# Appendix: Off-resonant tunnelling through a uniform layered barrier

## A.1 Model, conventions and result

Consider a tunnel barrier made of $N\ge 2$ identical insulating monolayers between two metal contacts. The in-plane momentum is conserved, and one transverse mode is treated. In this mode each monolayer contributes one orbital, so the barrier is a chain of $N$ sites with spacing $a$. Each site has energy $\varepsilon_B$, and neighbouring sites are joined by a real matrix element $t\neq 0$. The orbitals are orthonormal, and the electrons do not interact.

The offset is defined with its sign,

$$\Delta = E_F-\varepsilon_B ,\qquad s=\operatorname{sign}\Delta .$$

The band of the infinitely extended barrier covers $|E-\varepsilon_B|\le 2|t|$. The Fermi level is taken outside it, $|\Delta|>2|t|$, which permits the definition of a positive number $\kappa$ through

$$|\Delta| = 2|t|\cosh\kappa . \tag{A1}$$

Each contact is a semi-infinite chain with site energy $E_F$ and hopping $\tau<0$. The last site of the left contact couples to layer 1 by $v_L>0$, and the first site of the right contact couples to layer $N$ by $v_R>0$. The dimensionless contact strengths are

$$\gamma_{L}=\frac{v_{L}^2}{|\tau||t|},\qquad \gamma_{R}=\frac{v_{R}^2}{|\tau||t|}. \tag{A2}$$

In linear response at zero temperature, with two degenerate spin directions, the Landauer formula gives the conductance $g_N=(2e^2/h)\,T_N$, where $T_N$ is the transmission at $E_F$. The decay constant $\beta$ is defined by $g_N\propto e^{-\beta Na}$ for large $N$. The result to be derived is

$$\boxed{\;\beta=\frac{2\kappa}{a}=\frac{2}{a}\,\operatorname{arccosh}\frac{|\Delta|}{2|t|}\;} \tag{A3}$$

together with its deep-barrier form, the McConnell superexchange expression

$$\beta\simeq\frac{2}{a}\ln\left|\frac{\Delta}{t}\right|,\qquad |\Delta|\gg|t| . \tag{A4}$$

## A.2 First derivation: the Green's function as a ratio of determinants

**Contacts.** Removing the end site of a semi-infinite contact leaves an identical contact. Its end-site Green's function $g_c$ at $E_F$ therefore obeys

$$g_c=\frac{1}{0-\tau^2 g_c}\quad\Rightarrow\quad g_c^2=-\frac{1}{\tau^2}.$$

The retarded solution has a negative imaginary part, $g_c=-i/|\tau|$. The contacts add the self-energies $v_L^2g_c=-i\Gamma_L/2$ on layer 1 and $v_R^2g_c=-i\Gamma_R/2$ on layer $N$, with

$$\Gamma_{L}=\frac{2v_{L}^2}{|\tau|}=2\gamma_{L}|t|,\qquad \Gamma_{R}=\frac{2v_{R}^2}{|\tau|}=2\gamma_{R}|t| .$$

**Matrix to be inverted.** The retarded Green's function of the barrier is $G=A^{-1}$. The matrix $A$ is tridiagonal, with $\Delta$ on the diagonal and $-t$ beside it. The corner entries are $A_{11}=\Delta+i\Gamma_L/2$ and $A_{NN}=\Delta+i\Gamma_R/2$.

The element $G_{1N}$ is the cofactor of $A_{N1}$ divided by $\det A$. Deleting row $N$ and column 1 leaves a triangular matrix with $N-1$ diagonal entries $-t$. The cofactor is $(-1)^{N+1}(-t)^{N-1}=t^{N-1}$, so that

$$G_{1N}=\frac{t^{N-1}}{\det A}. \tag{A5}$$

**Determinant without contacts.** Let $D_n$ be the determinant for $n$ layers with $\Gamma_L=\Gamma_R=0$. Expansion along the last row gives

$$D_n=\Delta D_{n-1}-t^2D_{n-2},\qquad D_0=1,\quad D_1=\Delta .$$

With (A1), the solution is

$$D_n=(s|t|)^n\,\frac{\sinh (n+1)\kappa}{\sinh\kappa}. \tag{A6}$$

It satisfies both starting values, and it satisfies the recursion because $2\cosh\kappa\,\sinh n\kappa-\sinh(n-1)\kappa=\sinh(n+1)\kappa$.

**The McConnell amplitude.** For the uncoupled barrier, $G^{0}_{1N}=t^{N-1}/D_N$. To lowest order in $t/\Delta$ the determinant is the product of its diagonal entries, $D_N\to\Delta^N$, and

$$G^{0}_{1N}\simeq\frac{t^{N-1}}{\Delta^N}. \tag{A7}$$

This term describes the single path that crosses each of the $N-1$ bonds once. Squaring it gives a factor $(t/\Delta)^2$ per added layer, which is (A4). The next order of $D_N$ replaces one pair of neighbouring diagonal entries $\Delta^2$ by $-t^2$, and there are $N-1$ such pairs. Hence

$$G^{0}_{1N}=\frac{t^{N-1}}{\Delta^N}\left[1+(N-1)\frac{t^2}{\Delta^2}+O\!\left(\frac{t^4}{\Delta^4}\right)\right]. \tag{A8}$$

The correction grows with $N$, so the full determinant is needed for the decay at large $N$.

**Determinant with contacts.** Since $\det A$ is linear in each corner entry,

$$\det A=D_N+\frac{i}{2}(\Gamma_L+\Gamma_R)D_{N-1}-\frac{\Gamma_L\Gamma_R}{4}D_{N-2}.$$

Inserting (A6) gives

$$\det A=\frac{(s|t|)^N}{\sinh\kappa}\Big[\sinh(N+1)\kappa+is(\gamma_L+\gamma_R)\sinh N\kappa-\gamma_L\gamma_R\sinh(N-1)\kappa\Big].$$

**Transmission.** For contacts attached to single sites, the Green's function expression for the transmission is $T_N=\Gamma_L\Gamma_R|G_{1N}|^2$. With (A5),

$$T_N=\frac{4\gamma_L\gamma_R\sinh^2\kappa}{\big[\sinh(N+1)\kappa-\gamma_L\gamma_R\sinh(N-1)\kappa\big]^2+(\gamma_L+\gamma_R)^2\sinh^2N\kappa}. \tag{A9}$$

**Large $N$.** Each hyperbolic sine tends to half its growing exponential. The bracket in $\det A$ becomes

$$\tfrac12e^{(N+1)\kappa}\,(1+is\gamma_Le^{-\kappa})(1+is\gamma_Re^{-\kappa}),$$

and therefore

$$T_N\to C\,e^{-2\kappa N},\qquad C=\frac{16\,\gamma_L\gamma_R\,e^{-2\kappa}\sinh^2\kappa}{(1+\gamma_L^2e^{-2\kappa})(1+\gamma_R^2e^{-2\kappa})}. \tag{A10}$$

The contacts enter $C$ but not the exponent. Comparison with $e^{-\beta Na}$ yields (A3).

## A.3 Second derivation: evanescent waves and their reflections

This route solves the Schrödinger equation for the site amplitudes $\psi_n$ and obtains $T_N$ as a ratio of currents. It uses neither a Green's function nor a determinant.

**Waves in the contacts.** A contact wave $e^{ikn}$ has energy $E-E_F=2\tau\cos k$. At $E_F$ this gives $k=\pm\pi/2$. Since $dE/dk=-2\tau\sin k$ and $\tau<0$, the wave with $k=+\pi/2$ moves to the right. A unit wave incident from the left gives

$$\psi_n=i^{\,n}+r\,i^{-n}\;(n\le0),\qquad \psi_n=q\,i^{\,n-N-1}\;(n\ge N+1).$$

Both contacts have the same velocity at $E_F$, so $T_N=|q|^2$.

**Waves in the barrier.** An interior layer obeys $\Delta\psi_n=t(\psi_{n+1}+\psi_{n-1})$. The trial form $\psi_n\propto\lambda^n$ requires

$$\frac{\Delta}{t}=\lambda+\frac1\lambda .$$

Outside the band the roots are real, and they are $\lambda$ and $1/\lambda$ with

$$\lambda=\operatorname{sign}(\Delta/t)\,e^{-\kappa}. \tag{A11}$$

One wave shrinks by $e^{-\kappa}$ per layer towards the right, and the other does so towards the left.

**Entrance.** First let the barrier extend to infinity on the right, with $\psi_n=p\,\lambda^{n-1}$ for $n\ge1$. The equation at contact site 0 is $0=\tau\psi_{-1}+v_L\psi_1$. With $\psi_{-1}=-i(1-r)$ it gives $1-r=iv_Lp/|\tau|$, and hence

$$\psi_0=1+r=2-\frac{iv_Lp}{|\tau|}.$$

The equation at layer 1 is $\Delta p=tp\lambda+v_L\psi_0$, or $tp/\lambda=v_L\psi_0$. Elimination of $\psi_0$ gives

$$p=\frac{2v_L\lambda}{t\,(1+is\gamma_Le^{-\kappa})}, \tag{A12}$$

where $\lambda|t|/t=se^{-\kappa}$ was used.

**Exit.** Near layer $N$ write $\psi_n=B(\lambda^{n-N}+\rho_R\lambda^{N-n})$, the sum of an arriving and a reflected evanescent wave. The equation at site $N+1$ is $0=v_R\psi_N+\tau\psi_{N+2}$. With $\psi_{N+2}=iq$ it gives

$$q=-\frac{iv_R}{|\tau|}\psi_N .$$

The equation at layer $N$ becomes $tB(\lambda+\rho_R/\lambda)=v_Rq$. Its solution is

$$\rho_R=-\frac{e^{-2\kappa}+is\gamma_Re^{-\kappa}}{1+is\gamma_Re^{-\kappa}},\qquad \psi_N=B(1+\rho_R)=B\,\frac{1-e^{-2\kappa}}{1+is\gamma_Re^{-\kappa}}. \tag{A13}$$

A wave that returns to the left contact, with no wave incident from that contact, is reflected by the mirror-image amplitude $\rho_L$, obtained by replacing $\gamma_R$ with $\gamma_L$.

**Sum over reflections.** The wave launched at layer 1 reaches layer $N$ with amplitude $p\lambda^{N-1}$. Each further round trip multiplies it by $\rho_L\rho_R\lambda^{2(N-1)}$. From (A13), $|\rho_L|<1$ and $|\rho_R|<1$, because $e^{-4\kappa}<1$. The geometric series converges to

$$B=\frac{p\,\lambda^{N-1}}{1-\rho_L\rho_Re^{-2(N-1)\kappa}}.$$

Inserting this and (A12) into $|q|^2=(v_R^2/\tau^2)|\psi_N|^2$, and using $v_L^2v_R^2/(\tau^2t^2)=\gamma_L\gamma_R$ and $(1-e^{-2\kappa})^2=4e^{-2\kappa}\sinh^2\kappa$, one obtains

$$T_N=\frac{C\,e^{-2\kappa N}}{\big|1-\rho_L\rho_Re^{-2(N-1)\kappa}\big|^2}, \tag{A14}$$

with the same $C$ as in (A10). For large $N$ the denominator tends to 1. The factor $e^{-2\kappa}$ per layer is the squared shrinkage of one evanescent wave, and (A3) follows again.

For finite $N$ the decrement per layer is

$$\ln\frac{T_N}{T_{N+1}}=2\kappa+2\ln\left|\frac{1-\rho_L\rho_Re^{-2N\kappa}}{1-\rho_L\rho_Re^{-2(N-1)\kappa}}\right| , \tag{A15}$$

and its second term vanishes exponentially with $N$.

## A.4 The deep-barrier form and a model calculation

Equation (A1) is equivalent to $|\Delta/t|=e^{\kappa}(1+e^{-2\kappa})$. Taking the logarithm gives

$$\frac2a\ln\left|\frac{\Delta}{t}\right|=\beta+\frac2a\ln\left(1+e^{-2\kappa}\right). \tag{A16}$$

The McConnell expression therefore lies above $\beta$ throughout $|\Delta|>2|t|$, and the difference vanishes for $|\Delta/t|\to\infty$. For the uncoupled barrier, the ratio of the full amplitude to (A7) tends at large $N$ to

$$\left|\frac{\Delta^N}{D_N}\right|\to(1-e^{-2\kappa})(1+e^{-2\kappa})^N . \tag{A17}$$

At fixed $\Delta/t$ the lowest-order amplitude thus falls short by a factor that grows exponentially with thickness.

As a model system, take the assumed values $\Delta=$ −2 eV, $t=$ 0.5 eV, $a=$ 0.33 nm, $\tau=$ −2 eV, $v_L=$ 0.5 eV and $v_R=$ 0.8 eV. The negative offset places the barrier orbitals above the Fermi level. Then $\kappa=$ 1.317, and (A3) gives $\beta=$ 7.98 nm$^{-1}$, whereas (A4) gives 8.40 nm$^{-1}$. The decrement per layer is $2\kappa=$ 2.6339 in the limit of large $N$.

The table compares the full transmission (A9) with the lowest-order estimate $\Gamma_L\Gamma_R\,t^{2N-2}/\Delta^{2N}$.

| $N$ | $T_N$, full | $T_N$, lowest order | $\ln(T_N/T_{N+1})$, full |
|---|---|---|---|
| 2 | 0.00275 | 0.00250 | 2.6336 |
| 4 | 1.42 × 10⁻⁵ | 9.77 × 10⁻⁶ | 2.6339 |
| 8 | 3.77 × 10⁻¹⁰ | 1.49 × 10⁻¹⁰ | 2.6339 |

The ratio of full to lowest-order transmission rises from 1.10 at $N=2$ to 2.53 at $N=8$. For $N=4$ the conductance of the mode is 1.10 × 10⁻⁹ S.

The same relations can be read backwards. For a decay of $\beta a=$ 1 per layer, another assumed value, (A3) requires

$$\left|\frac{\Delta}{t}\right|=2\cosh\frac{\beta a}{2},$$

which equals 2.26. Inverting (A4) instead gives $|\Delta/t|=e^{\beta a/2}$, which equals 1.65. The latter value is below 2 and would place the Fermi level inside the band, in contradiction to the premise of tunnelling. This contradiction arises whenever $\beta a<2\ln2$, so a decay this slow has to be interpreted with (A3).

Which offset ratio $|\Delta/t|$ does a given decay per layer imply, and where does the McConnell form fail? The plot shows the inverted relations (A3) and (A4), which contain no parameter other than $\beta a$. The full result starts at the band edge and rises from there, whereas the McConnell form lies inside the band up to $\beta a=2\ln2\approx$ 1.39 and approaches the full result from below as the decay becomes faster.

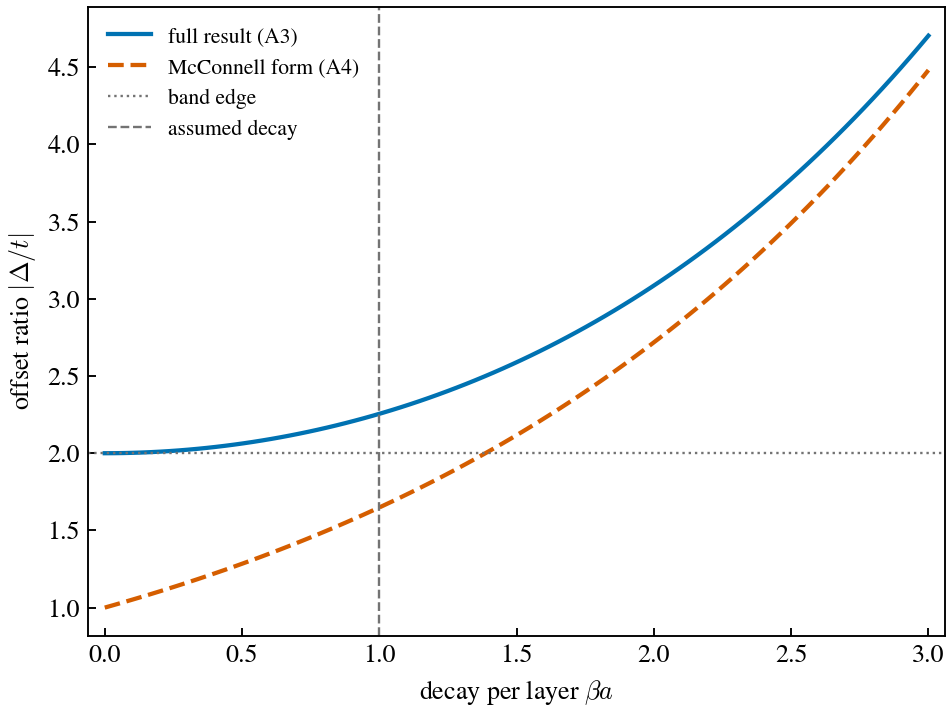

## A.5 What each route assumes

**Premises common to both.** The barrier has identical layers, nearest-neighbour coupling and one orthonormal orbital per layer. Transport is elastic and phase-coherent, the electrons do not interact, and the transverse mode is conserved. The conductance is taken in linear response at zero temperature. The Fermi level satisfies $|\Delta|>2|t|$.

The last condition is essential to the exponential law. For $|\Delta|<2|t|$ one has $\kappa=i\theta$ with $|\Delta|=2|t|\cos\theta$, and the hyperbolic sines in (A9) become sines. The transmission then obeys

$$T_N\ge\frac{4\gamma_L\gamma_R\sin^2\theta}{(1+\gamma_L\gamma_R)^2+(\gamma_L+\gamma_R)^2}$$

for every $N$, which excludes an exponential decay.

**The determinant route.** This route assumes that each contact can be replaced by a self-energy on one end layer, and it takes the formula $T_N=\Gamma_L\Gamma_R|G_{1N}|^2$ as known. The determinant itself needs no assumption about the size of $t/\Delta$ or of the contact coupling. The McConnell amplitude (A7) does need one: by (A8), its leading relative correction is small when $(N-1)t^2/\Delta^2\ll1$, a stricter condition for a thick barrier than $|t|\ll|\Delta|$.

**The wave route.** This route assumes contacts with propagating states at $E_F$, so that incident and transmitted currents are defined. It takes equal velocities in the two contacts; for unequal velocities, $|q|^2$ would have to be multiplied by their ratio. It also relies on the translational symmetry of the barrier interior, which supplies the waves $\lambda^n$. It requires no expansion in $t/\Delta$, and the exponent follows from the interior equation before the contacts are specified.